Ring coupled-cluster doubles and the random-phase approximation

Hartree atomic units are used. N electrons and a uniform neutralizing background fill a periodic cube of side L, with L³ = (4π/3)N r_s³. The spin orbitals are plane waves with k = (2π/L)n, where n is an integer vector inside a spherical cutoff. The reference determinant Φ fills the lowest shells completely with both spins. Indices i, j denote occupied orbitals and a, b empty ones.

The orbital energies are chosen as ε = k²/2, so a particle–hole pair ia has the gap Δ_ia = ε_a − ε_i > 0. The two orbitals of a pair have the same spin. The Coulomb integral ⟨12|34⟩ equals v_q = 4π/(L³q²), with q = k₁ − k₃, when momentum is conserved and the spins of 1, 3 and of 2, 4 agree. Otherwise it is zero. The background cancels the q = 0 term.

Direct-ring coupled-cluster doubles (ring CCD) is defined by keeping the driving term, the gaps and the particle–hole ring contractions of the doubles equations, and dropping exchange integrals and the antisymmetry of the amplitudes. Let the symmetric matrix T(ia,jb) hold the amplitudes for i → a, j → b, and put

A(ia,jb) = Δ_ia δ_ij δ_ab + ⟨aj|ib⟩,  B(ia,jb) = ⟨ab|ij⟩.

The amplitude equation and the correlation energy are then

B + AT + TA + TBT = 0,  E_c = ½ Tr(BT).  (1)

Problem 1. Show that the singles amplitudes vanish and that (1) separates by momentum transfer.

Solution. The Hamiltonian H conserves total momentum, and so does a doubles operator T̂ built from momentum-conserving amplitudes. Hence exp(−T̂) H exp(T̂)Φ has the momentum of Φ. A single excitation changes the momentum by k_a − k_i, which is nonzero because the shells are closed. The projection on every singly excited determinant therefore vanishes, and zero singles amplitudes solve the singles equations.

Sort the pairs by q = k_a − k_i. The matrix A connects q with q, while B and T connect q with −q. The (q,−q) block of (1) contains the products A(q,q)T(q,−q), T(q,−q)A(−q,−q) and T(q,−q)B(−q,q)T(q,−q), so it is a closed equation for T(q,−q).

Give the pair k → k + q and its inverted partner −k → −k − q the same label p, which includes spin. They have the same gap Δ_p. Each block then has the form (1), with

A = D + V,  B = V,  V = v w wᵀ.  (2)

Here D is the diagonal matrix of gaps, v = v_q, and w is a column of ones. The energy is E_c = Σ_q E_q with E_q = ½ Tr(BT), counting q and −q separately. From now on all matrices refer to one block, and 1 in a matrix equation is the identity.

Problem 2. The eigenproblem of the random-phase approximation (RPA) is

AX + BY = XΩ,  −BX − AY = YΩ,  (3)

where Ω is the diagonal matrix of positive excitation energies. Construct a real solution and prove that X is invertible.

Solution. Subtracting and adding the two equations gives

(A + B)(X + Y) = (X − Y)Ω,  D(X − Y) = (X + Y)Ω.

Since D is positive definite and V is positive semidefinite, the symmetric matrix

M = D^(1/2) (A + B) D^(1/2) = D² + 2v D^(1/2) w wᵀ D^(1/2)

is positive definite. Write M = ZΩ²Zᵀ with Z orthogonal. Substitution shows that both equations are solved by

X + Y = D^(1/2) Z Ω^(−1/2),  X − Y = D^(−1/2) Z Ω^(1/2).  (4)

It follows that (X + Y)ᵀ(X − Y) = 1. The symmetric and antisymmetric parts of this relation are

XᵀX − YᵀY = 1,  XᵀY = YᵀX.  (5)

Thus XᵀX = 1 + YᵀY is positive definite, and X is invertible.

Problem 3. Show that T = YX⁻¹ solves (1) and gives the RPA correlation energy, defined as ½ Tr(Ω − A). Identify this solution among the roots of the quadratic equation (1).

Solution. The second relation in (5) makes T symmetric. Multiply both equations (3) on the right by X⁻¹ and put G = XΩX⁻¹:

A + BT = G,  −B − AT = TG.

Inserting the first into the second gives −B − AT = TA + TBT, which is (1). The trace of the first gives Tr A + Tr(BT) = Tr Ω. Therefore

E_q = ½ Tr(BT) = ½ Tr(Ω − A).  (6)

The eigenvalues of A + BT are the positive RPA energies. Suppose T′ is another symmetric solution for which G′ = A + BT′ has positive eigenvalues. Subtracting the two amplitude equations gives

Gᵀ(T − T′) + (T − T′)G′ = 0.

The matrices Gᵀ and −G′ share no eigenvalue, so Sylvester's theorem gives T′ = T. Ring CCD thus equals RPA on the unique symmetric solution for which A + BT has a positive spectrum.

Problem 4. Express E_q as an integral over imaginary frequency ν, and bound it.

Solution. The matrix M − D² has rank one, so the matrix determinant lemma gives

det(M + ν²)/det(D² + ν²) = 1 + Q,  Q = 2v Σ_p Δ_p/(Δ_p² + ν²).

For positive α and β, the integral of ln[(ν² + α²)/(ν² + β²)] over 0 < ν < ∞ is π(α − β). Applied to the eigenvalues, this gives ∫ ln(1 + Q) dν = π Tr(Ω − D). Termwise integration gives ∫ Q dν = π Tr V. Equation (6) becomes

E_q = (1/2π) ∫₀^∞ [ln(1 + Q) − Q] dν.  (7)

For Q ≥ 0 the bracket lies between −Q²/2 and 0. Integrating these bounds gives

E_q⁽²⁾ ≤ E_q ≤ 0,  E_q⁽²⁾ = −(v²/2) Σ_pp′ 1/(Δ_p + Δ_p′),  (8)

where E_q⁽²⁾ is the direct second-order energy.

Problem 5. Remove the basis cutoff and take N → ∞ at fixed r_s. Find the leading term of E_c/N as r_s → 0.

Solution. The Fermi wave number is k_F = (9π/4)^(1/3)/r_s, and N/L³ = k_F³/(3π²). Put x = q/k_F and u = ν/(qk_F). Replacing the sum over q by an integral turns (7) into

E_c/N = [3k_F²/(4π)] ∫₀^∞ du ∫₀^∞ x³ [ln(1 + Q) − Q] dx.

For x ≪ 1 the holes lie in a layer of thickness qμ below the Fermi surface, where 0 < μ < 1 is the cosine of the angle between k and q. Their gaps are qk_Fμ. With both spins, Σ_p becomes [L³k_F²q/(2π²)] ∫₀¹ μ dμ, so

Q = λR(u)/x²,  λ = 4/(πk_F),

R(u) = ∫₀¹ μ² dμ/(μ² + u²) = 1 − u arctan(1/u).

Split the x integral at a small fixed x_c. By (8), the part above x_c is bounded by its second-order energy per electron. This bound is independent of r_s because k_F²λ² is constant, and it is finite because its radial integrand falls as x⁻⁴. That part contributes no logarithm.

Below x_c, with z = λR and s = x_c², the x integral is

¼ [s² ln(1 + z/s) − zs − z² ln(1 + s/z)] = (z²/4) ln z + O(z²).

The coefficient of ln λ in E_c/N is therefore (3/π³) ∫₀^∞ R² du. Integrating over u first gives

∫₀^∞ R² du = (π/2) ∫₀¹∫₀¹ μμ′/(μ + μ′) dμ dμ′ = (π/3)(1 − ln 2).

Since λ is proportional to r_s, taking r_s → 0 and then x_c → 0 gives the leading term

E_c/N ≃ [(1 − ln 2)/π²] ln r_s = 0.0311 ln r_s hartree.  (9)

Problem 6. Reduce (1) to scalar equations that can be solved without diagonalization. Also evaluate the RPA energy of a block with at most two distinct gaps.

Solution. With (2), the amplitude equation reads DT + TD = −(1 + T)V(1 + T). Define y = (1 + T)w. Then T_pp′ = −v y_p y_p′/(Δ_p + Δ_p′), and the definition of y gives

y_p [1 + v Σ_p′ y_p′/(Δ_p + Δ_p′)] = 1,  E_q = (v/2) Σ_p (y_p − 1).  (10)

Pairs with equal gaps have equal y_p. If all y_p are positive, A + BT = D + v w yᵀ is similar to the positive definite matrix with elements Δ_p δ_pp′ + v√(y_p y_p′). By Problem 3, a positive solution of (10) therefore yields T = YX⁻¹.

For the RPA, let N₁ pairs have the gap Δ₁ and N₂ pairs the gap Δ₂. Form the normalized uniform combination within each group. Combinations orthogonal to these two are annihilated by V and add nothing to Tr(Ω − A). In the remaining plane D = diag(Δ₁, Δ₂) and w = (√N₁, √N₂)ᵀ, so

Tr M = Δ₁² + Δ₂² + 2v(N₁Δ₁ + N₂Δ₂),

det M = Δ₁²Δ₂² [1 + 2v(N₁/Δ₁ + N₂/Δ₂)].

Using (Ω₁ + Ω₂)² = Tr M + 2√(det M) in (6) gives

E_q = ½ [√(Tr M + 2√(det M)) − Δ₁ − Δ₂ − v(N₁ + N₂)].  (11)

For a single gap, set N₂ = 0. This leaves E_q = ½ [√(Δ₁² + 2vN₁Δ₁) − Δ₁ − vN₁].

Problem 7. Compute E_c by both routes for N = 14 and r_s = 1, with the assumed basis cutoff |n|² ≤ 4. Does the logarithm (9) appear if r_s → 0 in this basis at fixed N?

Solution. The cube has L = 3.885 bohr. The occupied vectors are n = 0 and the six unit vectors. The 26 empty vectors are of the types (1,1,0), (1,1,1) and (2,0,0). For q = (2π/L)m, the pair n → n + m has the gap (|n + m|² − |n|²)ε₁, where

ε₁ = 2π²/L² = 1.308 hartree,  v_q = 1/(πL|m|²) = 0.08193/|m|² hartree.

Take m = (1,0,0). The four occupied vectors perpendicular to m give the gap ε₁, and n = m gives 3ε₁. The vectors n = 0 and n = −m lead to occupied orbitals. Including spin, N₁ = 8 and N₂ = 2.

For this block, (10) gives y₁ = 0.81204 and y₂ = 0.89255. The amplitude between two pairs of the lower gap is −v y₁²/(2Δ₁) = −0.020656. On the RPA side, Ω₁ = 1.806 and Ω₂ = 4.104 hartree. The first diagonal element of YX⁻¹ from (4), divided by N₁ to undo the normalization, is the same amplitude, −0.020656.

The other blocks are counted in the same way. In the table, g is the number of vectors m related by cubic symmetry, and the energies are gE_q in hartree.

| m | g | gap/ε₁ (number of pairs) | ring CCD, (10) | RPA, (11) |
|---|---|---|---|---|
| (1,0,0) | 6 | 1 (8), 3 (2) | -0.422405 | -0.422405 |
| (1,1,0) | 12 | 2 (6) | -0.063460 | -0.063460 |
| (1,1,1) | 8 | 1 (6), 3 (2) | -0.049734 | -0.049734 |
| (2,0,0) | 6 | 4 (2) | -0.000477 | -0.000477 |
| (2,1,0) | 24 | 1 (2), 3 (2) | -0.011148 | -0.011148 |
| (2,1,1) | 24 | 2 (2) | -0.001693 | -0.001693 |
| (3,0,0) | 6 | 3 (2) | -0.000126 | -0.000126 |

The table accounts for all 14 × 26 = 364 pairs. With this basis and kinetic orbital energies, the sums are

E_c(ring CCD) = -0.549044 hartree,  E_c(RPA) = -0.549044 hartree,

or −0.03922 hartree per electron. The six smallest transfers supply 76.9 percent of the total. The second-order energy (8), summed over q, is -0.7656 hartree and lies below E_c, as the bound requires.

At fixed N and cutoff, v scales as 1/r_s and the gaps as 1/r_s². As r_s → 0, therefore, v/Δ_p → 0 and y_p → 1, and E_c tends to this second-order energy, which is independent of r_s. The logarithm (9) does not appear in the fixed cell. It arises from the transfers q/k_F → 0 that become available when N → ∞ is taken first.

The ring CCD and RPA energies per electron are compared with the second-order energy as functions of r_s, at fixed N = 14 and |n|² ≤ 4. The two curves coincide and lie between the second-order value and zero, as (8) requires. As r_s → 0 they level off at that value, −0.0547 hartree per electron, whereas the logarithm (9) would keep falling as a straight line on this logarithmic axis.

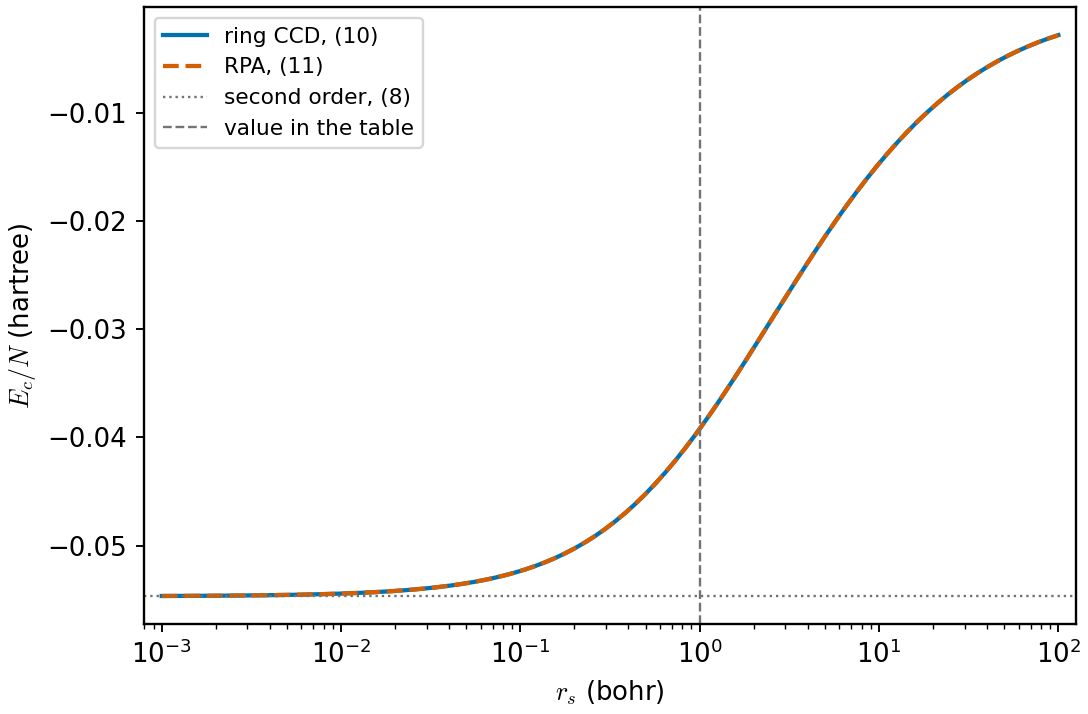

